# Surface elasticity in a gold nanobridge: modulus or stress?

**Result.** A rectangular beam has width $b$, height $h$ and bulk Young's modulus $E$. All four side faces carry the surface modulus $E_s$. For bending along $h$ and for axial stretching the apparent moduli are

$$E_\text{bend}=E\left[1+\frac{E_s}{E}\left(\frac6h+\frac2b\right)\right],\qquad E_\text{tens}=E\left[1+\frac{E_s}{E}\left(\frac2h+\frac2b\right)\right].$$

The strain-independent surface stress $\tau_0$ appears in neither. It has the same unit as $E_s$, and this page follows what happens when the two are confused.

## Model and conventions

- The axis is $x$. The height coordinate $z$ runs from $-h/2$ to $h/2$, with $z=0$ at mid-height.
- Tension is positive. The axial strain is $\varepsilon=\varepsilon_0+\kappa z$, where $\varepsilon_0$ is the strain at mid-height and $\kappa$ the curvature. It is measured from the length at which the bulk is free of stress.
- The bulk is linear and under uniaxial stress, $\sigma=E\varepsilon$.
- Each face carries an axial force per unit width of face, $\tau$, in N/m. Transverse face stresses are set to zero.
- The face law is $\tau=\tau_0+E_s\varepsilon$. So $\tau_0$ is the value of $\tau$ at zero strain, and $E_s=d\tau/d\varepsilon$ is its slope.
- $E_s$ is an excess over the bulk response and may be negative, provided that the stiffness of the whole section stays positive.

The bridge is gold, 40 nm thick, 80 nm wide and 1000 nm long, with its axis along [100]. Both ends are clamped at the length at which the bulk is free of stress. For uniaxial stress along [100] in a cubic crystal,

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$

With $C_{11}$ = 192.44 GPa and $C_{12}$ = 162.98 GPa (room temperature, compiled values listed by Blaschke), $E$ = 42.97 GPa.

The face parameters are assumed: $\tau_0$ = 1.5 N/m and $E_s$ = −3 N/m, the same on all four faces. Every result below that contains them belongs to this model bridge.

## Wrong attempt

> **This attempt is wrong. Its answer must not be used.**
>
> **Step 1.** The faces carry a surface stress $\tau_0$ = 1.5 N/m.
>
> **Step 2.** A face at strain $\varepsilon$ therefore contributes the axial force per unit width $\tau=\tau_0\,\varepsilon$.
>
> **Step 3.** In pure bending $\varepsilon=\kappa z$. The top and bottom faces have width $b$ and sit at $z=\pm h/2$. The two side faces extend over the height. The bending stiffness is
>
> $$D_\text{wrong}=\frac{Ebh^3}{12}+\tau_0\left(\frac{bh^2}{2}+\frac{h^3}{6}\right).$$
>
> **Step 4.** Division by $bh^3/12$ gives
>
> $$E_\text{wrong}=E+\tau_0\left(\frac6h+\frac2b\right).$$
>
> For the bridge this is 43.23 GPa, which is 0.61 % above the bulk value. The attempt concludes that the surfaces stiffen the gold.
>
> **Step 5.** A clamped beam without tension, loaded at its middle, has the stiffness $192D/L^3$. The attempt inserts $D_\text{wrong}$ and finds 3.54 N/m.

## The symptom

Units raise no alarm. Strain is dimensionless, so $\tau_0$ and $E_s$ are both in N/m, and Step 4 is dimensionally sound.

The alarm comes from the straight, unloaded bridge. Set $\varepsilon=0$ in Step 2: the face force is zero. Step 1 says that the same face carries 1.5 N/m in that state. The two steps contradict each other.

The contradiction can be expressed as a force on the clamps. The perimeter of the cross-section is $2(b+h)$, so Step 1 demands a pull of

$$N_0=2(b+h)\tau_0,$$

which is 360 nN here. Step 2 gives no pull at all.

A second test uses the moment. Hold $\tau$ at the constant value $\tau_0$ and bend the beam. The top face contributes $+\tau_0bh/2$ to the moment and the bottom face $-\tau_0bh/2$. Each side face contributes $\tau_0\int_{-h/2}^{h/2}z\,dz=0$. The sum is zero at every curvature, so a constant surface stress cannot supply the added bending stiffness of Step 3.

## The faulty line

The fault is in **Step 2**. It takes the value of the face stress at zero strain and uses it as the slope of the face stress against strain. The line should read

$$\tau=\tau_0+E_s\,\varepsilon .$$

The geometry in Steps 3 and 4 is sound. It has been given the wrong coefficient.

## Mended derivation

### Moment and bending modulus

The moment about mid-height has three parts.

**Bulk:**

$$\int_{-h/2}^{h/2}E(\varepsilon_0+\kappa z)\,z\,b\,dz=\frac{Ebh^3}{12}\,\kappa .$$

**Top and bottom faces:**

$$\frac{bh}{2}\left[\tau\!\left(\tfrac h2\right)-\tau\!\left(-\tfrac h2\right)\right]=\frac{bh}{2}\,E_s\kappa h=\frac{E_sbh^2}{2}\,\kappa .$$

**Two side faces:**

$$2\int_{-h/2}^{h/2}\left[\tau_0+E_s(\varepsilon_0+\kappa z)\right]z\,dz=\frac{E_sh^3}{6}\,\kappa .$$

In each part the terms independent of $\kappa$ cancel, and $\tau_0$ goes with them. The sum is $M=D\kappa$ with

$$D=\frac{Ebh^3}{12}+E_s\left(\frac{bh^2}{2}+\frac{h^3}{6}\right).$$

The apparent bending modulus is the modulus that a uniform beam of the same section would need to have this stiffness:

$$E_\text{bend}=\frac{12D}{bh^3}=E+E_s\left(\frac6h+\frac2b\right).$$

For the bridge $E_\text{bend}$ = 42.44 GPa, which is 1.2 % below the bulk value. With the assumed negative $E_s$ the surfaces soften the beam in bending. The attempt had the sign of the size effect reversed.

### Axial force and tensile modulus

Adding the forces instead of the moments gives

$$N=Ebh\,\varepsilon_0+2(b+h)(\tau_0+E_s\varepsilon_0).$$

The apparent tensile modulus is the slope of $N$ against $\varepsilon_0$, divided by the area $bh$:

$$E_\text{tens}=E+E_s\left(\frac2h+\frac2b\right).$$

For the bridge it is 42.74 GPa. Again $\tau_0$ drops out, this time because a constant has no slope.

The top and bottom faces count three times as much in bending as in tension. They sit at $z^2=h^2/4$, while the mean of $z^2$ over the section is $h^2/12$. The side faces are spread over the height just as the bulk is, so their term $2/b$ is the same in both moduli.

### Where the constant stress goes

At the clamped length $\varepsilon_0=0$, and the axial force is $N_0=2(b+h)\tau_0$. This tension resists deflection as the tension in a string does.

Let $w(x)$ be a small deflection with slope $s=w'$, and let a force $Q$ act at the middle in the direction of $w$. The slope adds $s^2/2$ to the axial strain, against which $N_0$ does work. To second order in $w$ the energy is

$$U=\int_0^L\left(\frac D2\,w''^2+\frac{N_0}{2}\,w'^2\right)dx-Q\,w(L/2).$$

Making $U$ stationary gives $Dw''''-N_0w''=Q\,\delta(x-L/2)$. The deflection is symmetric about the middle, so one integration gives, on the left half,

$$Ds''-N_0s=-\frac Q2,\qquad s(0)=s(L/2)=0 .$$

With $k=\sqrt{N_0/D}$ the solution is

$$s=\frac{Q}{2N_0}\left[1-\frac{\cosh k(x-L/4)}{\cosh(kL/4)}\right].$$

Integrating $s$ from $0$ to $L/2$ gives the deflection at the middle. With $u=kL/4$ the stiffness $K=Q/w(L/2)$ is

$$K=\frac{4N_0}{L\left(1-\dfrac{\tanh u}{u}\right)}=\frac{192D}{L^3}\,g(u),\qquad g(u)=\frac{u^2}{3\left(1-\dfrac{\tanh u}{u}\right)} .$$

As $u\to0$, $g\to1$ and the stiffness without tension returns. For the bridge $u$ = 1.11, $g$ = 1.49 and $K$ = 5.20 N/m.

## Size of the error

Subtracting the two bending moduli gives

$$E_\text{wrong}-E_\text{bend}=(\tau_0-E_s)\left(\frac6h+\frac2b\right).$$

| Quantity for the model bridge | Wrong attempt | Mended |
|---|---|---|
| Apparent bending modulus (GPa) | 43.23 | 42.44 |
| Pull on the clamps (nN) | 0 | 360 |
| Stiffness at the middle (N/m) | 3.54 | 5.20 |

The slip makes the bending modulus too large by 1.9 %. It makes the stiffness of the bridge too small by 32 %. The errors have opposite signs because the attempt adds a false term to the modulus and omits the tension.

If $\tau_0$ and $E_s$ happened to be equal, the modulus error would vanish. The missing tension would remain.

## Telling the two apart

**Change the length.** Suppose that a new member measures $K$ and converts it to a modulus by the tension-free formula, $E_\text{fit}=KL^3/(192I)$ with $I=bh^3/12$. The result is $E_\text{fit}=E_\text{bend}\,g(u)$. Since $u$ is proportional to $L$, the model bridge gives:

| Length (nm) | $E_\text{fit}$ (GPa) |
|---|---|
| 500 | 47.7 |
| 1000 | 63.4 |
| 2000 | 125 |

The section and the material are the same in all three rows, and $E_\text{bend}$ contains no length. The rise therefore comes from the tension $N_0$, and $E_\text{fit}$ is not a modulus of the section.

The fitted modulus climbs ever more steeply as the bridge gets longer, and towards short lengths it settles onto the level line of $E_\text{bend}$. Plotted is $E_\text{fit}$ against $L$, with the height of 40 nm, the width of 80 nm, $\tau_0$ = 1.5 N/m and $E_s$ = −3 N/m held fixed.

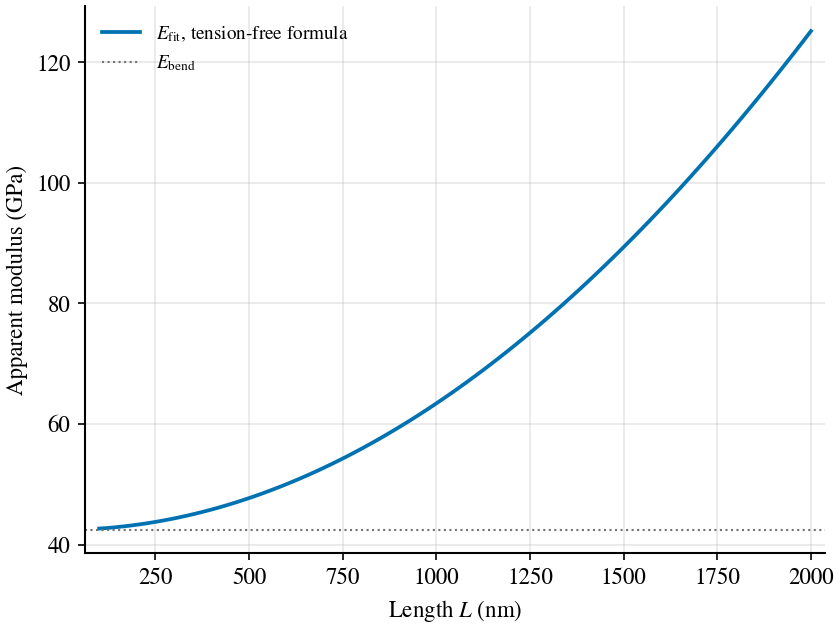

**Release one end.** The axial force must then vanish. Setting $N=0$ gives

$$\varepsilon_0=-\frac{2(b+h)\tau_0}{Ebh+2(b+h)E_s}.$$

The model beam shortens by 0.263 %. Its bending stiffness is still $D$, because $M=D\kappa$ holds for any $\varepsilon_0$. With the end free, $\tau_0$ changes the length of the beam, while $E_s$ changes its bending stiffness.